# Curvature of a coherent bilayer: notes in the margin

**At "mismatch".** Let $e=(a_f-a_s)/a_s$, where $a_f$ and $a_s$ are the stress-free in-plane lattice parameters of film and substrate. Terms of order $e^2$ are dropped. The film has thickness $f$, the substrate $s$. The axis $z$ points from substrate to film, with $z=0$ at the interface. Curvature $\kappa$ is positive when the film lies on the convex side.

**At "modulus".** Both layers are cubic with (001) surfaces and free faces. For an equal in-plane strain $\varepsilon$ along $x$ and $y$, the condition $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$ gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then $\sigma=M\varepsilon$ with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

So $M_f$ and $M_s$ are biaxial moduli, not Young's moduli.

**At "the sample".** The film is 2 µm of Si$_{1-x}$Ge$_x$ with $x=$ 0.2, on a silicon wafer thinned to 50 µm. It is taken as coherent, with no dislocations relieving the mismatch. The piece considered is a disc of diameter 1 mm, free of external force and moment. The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $M_s=$ 180 GPa. For the film, the model uses an assumed modulus $M_f=$ 170 GPa and an assumed mismatch $e=$ 0.0075. The curvatures below are therefore those of the model.

## Wrong attempt: Stoney's formula at finite thickness ratio

**This attempt is wrong.** It runs as follows.

1. The substrate holds the film at strain $-e$, so the film pushes outward on the substrate with a force per width $P=M_f f e$.
2. This force acts at the substrate's top face, at a distance $s/2$ from its midplane. The moment per width is $M_f f e s/2$.
3. The substrate's bending stiffness per width is $M_s s^3/12$. Division gives

$$\kappa_{\rm St}=\frac{6M_f f e}{M_s s^2}.$$

For the sample this yields 34.0 m⁻¹, a radius of 29.4 mm. That is the wrong answer.

## The symptom

**At "the substrate holds the film".** Calculate what the attempt does to the substrate's top face. The force $P$ stretches the substrate uniformly by $P/(M_s s)$. Bending adds $\kappa_{\rm St}s/2$ at the top, which is three times as much. The sum is

$$\varepsilon_{\rm top}=4\,\frac{M_f f}{M_s s}\,e .$$

In the sample this is 15.1 percent of $e$. A coherent film shares this strain at the interface, so its elastic strain there is $\varepsilon_{\rm top}-e$, not the $-e$ of step 1.

With equal moduli and $f=s$ the contradiction becomes a change of sign: $\varepsilon_{\rm top}$ exceeds $e$, and the film, assumed compressed by $e$, would be stretched at the interface.

## The faulty line

**At step 1.** The force $M_f f e$ presupposes a substrate that does not yield. Step 2 adds a second omission: the film force is spread over $0<z<f$, yet its lever arm is taken as $s/2$. Both statements hold in the limit $f/s\to0$ at fixed $M_f/M_s$, and the attempt uses them at a finite ratio.

## Mended derivation

**At "plane sections".** Measure displacements from the stress-free substrate:

$$u_x=x(\varepsilon_0+\kappa z),\quad u_y=y(\varepsilon_0+\kappa z),\quad u_z=-\tfrac12\kappa(x^2+y^2)+g(z).$$

The terms in $\kappa x$ and $\kappa y$ cancel in the shear strains $\varepsilon_{xz}$ and $\varepsilon_{yz}$. With squares of slopes dropped and edge zones left out, the in-plane strain is $\varepsilon_0+\kappa z$ in both directions. The function $g(z)$ takes up the normal strain that $\sigma_{zz}=0$ demands. The stresses are

$$\sigma_s=M_s(\varepsilon_0+\kappa z),\qquad \sigma_f=M_f(\varepsilon_0+\kappa z-e).$$

**At "equilibrium".** Two unknowns need two conditions: zero net force and zero net moment. Once the net force vanishes, the moment is the same about every plane, so the interface may serve as reference. Define

$$A_0=M_f f+M_s s,\quad A_1=\tfrac12(M_f f^2-M_s s^2),\quad A_2=\tfrac13(M_f f^3+M_s s^3).$$

Integration of $\sigma$ and $z\sigma$ over both layers gives

$$A_0\varepsilon_0+A_1\kappa=M_f f e,\qquad A_1\varepsilon_0+A_2\kappa=\tfrac12M_f f^2e .$$

**At "solving for the curvature".** Elimination of $\varepsilon_0$ gives

$$\kappa=\frac{\tfrac12A_0M_f f^2-A_1M_f f}{A_0A_2-A_1^2}\,e .$$

In the numerator the terms in $M_f^2$ cancel, leaving $\tfrac12M_fM_s fs(f+s)$. The denominator is $D/12$, with

$$D=M_f^2f^4+M_s^2s^4+2M_fM_s fs(2f^2+3sf+2s^2).$$

Hence

$$\boxed{\kappa=\frac{6M_fM_s\,fs(f+s)\,e}{D}}$$

The same two equations give the interface strain

$$\varepsilon_0=\frac{M_f f\,(M_f f^3+3M_s fs^2+4M_s s^3)}{D}\,e .$$

**At "Stoney's limit".** Put $r=f/s$ and $m=M_f/M_s$. Then

$$\frac{\kappa_{\rm St}}{\kappa}=\frac{1+4mr+6mr^2+4mr^3+m^2r^4}{1+r}=1+(4m-1)r+O(r^2).$$

The ratio tends to 1 as $r\to0$ at fixed $m$. The first-order term has two sources. The interface strain $\varepsilon_0=4mre+O(r^2)$ relieves the film and lowers its force. The lever arm between the two midplanes is $(s+f)/2$ instead of $s/2$, which raises the moment by the fraction $r$.

**At "equal moduli".** For $m=1$ the polynomial is $(1+r)^4$, so

$$\kappa=\frac{6e}{s}\,\frac{r}{(1+r)^3}.$$

At fixed $s$ this has its maximum at $r=1/2$, since its derivative is proportional to $(1-2r)/(1+r)^4$. Stoney's formula continues to rise linearly with $r$.

## Size of the error

**At "the sample" again.** The mended formula gives:

| Quantity | Stoney | Mended |
|---|---:|---:|
| Curvature (m⁻¹) | 34.0 | 30.4 |
| Radius (mm) | 29.4 | 32.9 |

Stoney's curvature is too large by 11.6 percent. The first-order term $(4m-1)r$ alone accounts for 11.1 percent.

**At "small deflection".** The disc's rim lies $\kappa d^2/8$ below its centre, where $d$ is the diameter. This is 3.81 µm, less than a tenth of the substrate thickness.

**At "mismatch from curvature".** Run backwards, the slip changes sign. Inserting the mended curvature into Stoney's formula returns $e\,\kappa/\kappa_{\rm St}=$ 0.00672, which is too small by 10.4 percent.

**At "comparable thickness".** Keep the two moduli and let the film be as thick as the substrate. With $r=1$ the ratio becomes $\kappa_{\rm St}/\kappa=(1+14m+m^2)/2=$ 7.55. Stoney's formula then overstates the curvature by this factor.

Film thickness $f$ is varied in the plot of both curvatures on logarithmic axes, with $s=$ 50 µm, $M_f=$ 170 GPa, $M_s=$ 180 GPa and $e=$ 0.0075 held fixed. The curves draw together for thin films. The mended curvature passes through a maximum before $f$ reaches $s$ and then falls, while Stoney's keeps rising.

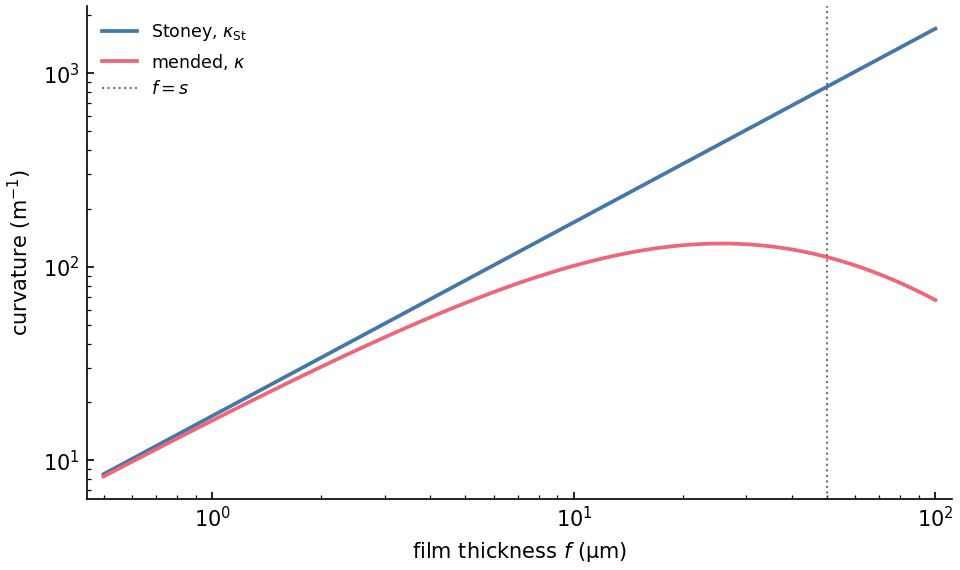

